Dear colleague,

The chromatic–diffraction limit for your 5 keV microcolumn assumes a point source. A source of finite brightness needs a finite size to deliver a current, so dropping this assumption makes the limit depend on the probe current.

**The limit and its premises**

Take nonrelativistic electrons of mass $m$, charge $-e$ and landing energy $E=eV$, with wavelength $\lambda=h/\sqrt{2mE}$. They converge paraxially on the wafer within a semi-angle $a$. The model leaves out spherical aberration and interactions between electrons.

As the diffraction width I adopt the radius of the first dark Airy ring, $k\lambda/a$, with $k$ = 0.61. An energy offset $\delta E$ moves the focus by $C_c\,\delta E/E$, where $C_c$ is the chromatic aberration coefficient. A full energy spread $\Delta E$ therefore gives, at the central focus, a disc of diameter $ba$, with $b=C_c\,\Delta E/E$. I define the probe size $d$ as the quadrature sum of the widths:

$$d^2=\frac{k^2\lambda^2}{a^2}+b^2a^2=2k\lambda b+\left(\frac{k\lambda}{a}-ba\right)^2. \tag{1}$$

The minimum lies where the bracket vanishes:

$$a_0=\sqrt{\frac{k\lambda E}{C_c\,\Delta E}},\qquad d_0=\sqrt{\frac{2k\lambda C_c\,\Delta E}{E}}. \tag{2}$$

Since $\lambda\propto E^{-1/2}$, we have $d_0\propto E^{-3/4}$ at fixed $C_c$ and $\Delta E$.

**Where the point source enters**

Equation (1) has no term for the geometric image of the emitter. To restore it, let that image be a uniform, incoherent disc of diameter $d_g$, each point of which receives a uniformly filled cone of semi-angle $a$.

The probe current $I$ then occupies a transverse phase-space volume $(\pi d_g^2/4)(\pi p^2a^2)$, with $p^2=2mE$. For noninteracting paraxial electrons in static lenses, Liouville's theorem conserves the current per unit of this volume, and an aperture removes rays without changing the density of those that pass. The reduced brightness

$$B_r=\frac{I}{(\pi d_g^2/4)(\pi a^2)\,V}$$

thus has the same value at the wafer as at the source, and

$$d_g^2=\frac{4I}{\pi^2B_rVa^2}. \tag{3}$$

At finite $B_r$, setting $d_g=0$ amounts to setting $I=0$. Equation (2) is the limit of vanishing current.

**The correction**

Suppose that you hold $I$ fixed, adjusting the demagnification as you change $a$, and that $B_r$, $C_c$ and $\Delta E$ stay constant. I add $d_g$ in quadrature too. It varies as $1/a$, like the diffraction width, so the two terms merge:

$$d^2=\frac{k^2\lambda^2(1+x)}{a^2}+b^2a^2,\qquad x=\frac{I}{I_0}, \tag{4}$$

$$I_0=\frac{\pi^2k^2\lambda^2B_rV}{4}=\frac{\pi^2k^2h^2B_r}{8me}. \tag{5}$$

At the current $I_0$ the source image equals the diffraction width, whatever the aperture. Equation (4) is equation (1) with $k$ replaced by $k\sqrt{1+x}$, so the new optimum is

$$\frac{a_*}{a_0}=\frac{d_*}{d_0}=(1+x)^{1/4}=1+\frac{x}{4}-\frac{3x^2}{32}+\dots, \tag{6}$$

where the series converges for $x<1$. The first correction is

$$\frac{d_*-d_0}{d_0}\simeq\frac{I}{4I_0}=\frac{2meI}{\pi^2k^2h^2B_r}. \tag{7}$$

The second derivative of $(1+x)^{1/4}$ lies between $-3/16$ and zero for $x\ge0$. By Taylor's theorem, equation (7) therefore overestimates the relative growth, by at most $3x^2/32$.

If you leave the angle at $a_0$, equation (4) gives $d=d_0\sqrt{1+x/2}$. This exceeds $d_*$ by $d_0x^2/16$ in leading order, so reoptimising the aperture does not remove the first correction.

**Its size in your column**

Take $E$ = 5 keV and $C_c$ = 10 mm. For a model emitter I assume $\Delta E$ = 0.5 eV and $B_r$ = 10⁸ A m⁻² sr⁻¹ V⁻¹; the probe sizes and currents below belong to this model. The wavelength is 17.3 pm, and equation (2) gives $a_0$ = 0.00325 rad and $d_0$ = 4.60 nm. Equation (5) gives $I_0$ = 138 pA.

| $I$ (pA) | $x$ | Growth from (7) | Growth from (6), unexpanded | $d_*$ (nm) |
|---|---|---|---|---|
| 10 | 0.0724 | 1.81 % | 1.76 % | 4.68 |
| 100 | 0.724 | 18.1 % | 14.6 % | 5.27 |
| 1000 | 7.24 | 181 % | 69.4 % | 7.79 |

In the last row $x>1$, and the first-order formula overstates the growth by more than a factor of two. To stay within a fraction $\eta$ of $d_0$, you need $I\le I_0[(1+\eta)^4-1]$. A tolerance of 10 % allows 64.1 pA.

The optimised probe size $d_*$ is plotted against the current for $E$ = 5 keV, $C_c$ = 10 mm and the model emitter's $\Delta E$ and $B_r$. It stays close to the point-source limit $d_0$ = 4.60 nm while $I\ll I_0$ and lies 18.9 % above it at $I_0$ = 138 pA. The first-order formula follows the full result at small currents but rises increasingly above it beyond $I_0$, where $d_*$ tends to grow only as $I^{1/4}$.

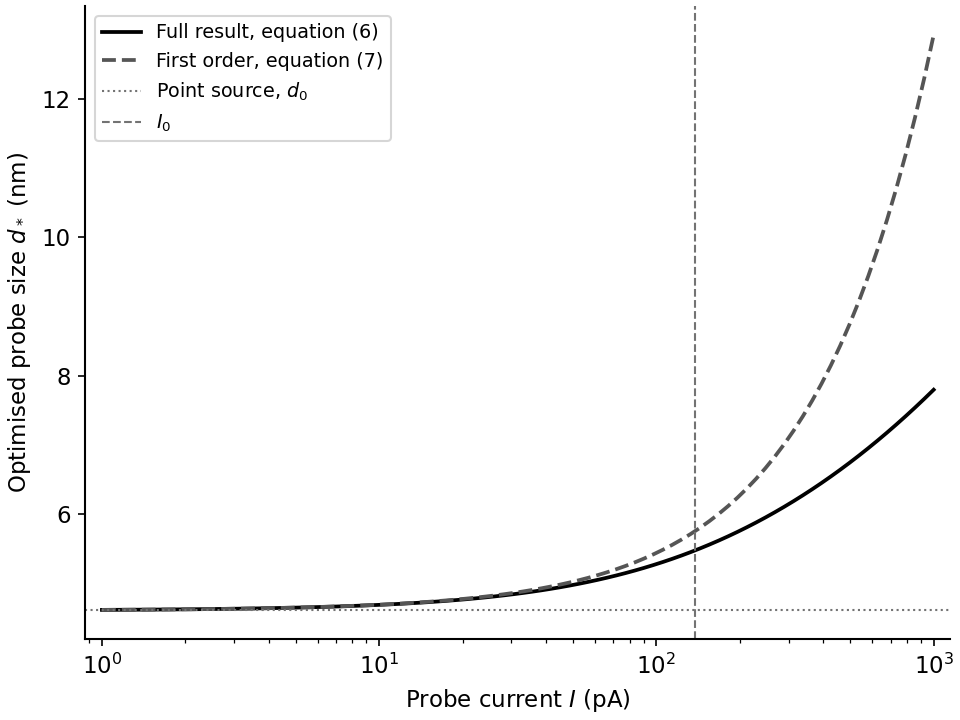

**How to separate it in your data**

The voltage cancels in equation (5), so at fixed current and reduced brightness the $E^{-3/4}$ law survives with a larger prefactor. An energy scan fitted with equation (2) would show the expected exponent, yet return a product $C_c\,\Delta E$ too large by the factor $\sqrt{1+x}$, which is 1.31 at 100 pA.

A current scan at fixed energy, with the aperture optimised at each point, separates the two effects. The fourth power of equation (6) is

$$d_*^4=4k^2\lambda^2b^2+\frac{16\,b^2}{\pi^2B_rV}\,I=d_0^4\left(1+\frac{I}{I_0}\right).$$

Plot $d_*^4$ against $I$. The intercept of the straight line gives $d_0$, and hence $C_c\,\Delta E$. Its extrapolation crosses the current axis at $-I_0$, which gives you the reduced brightness through equation (5).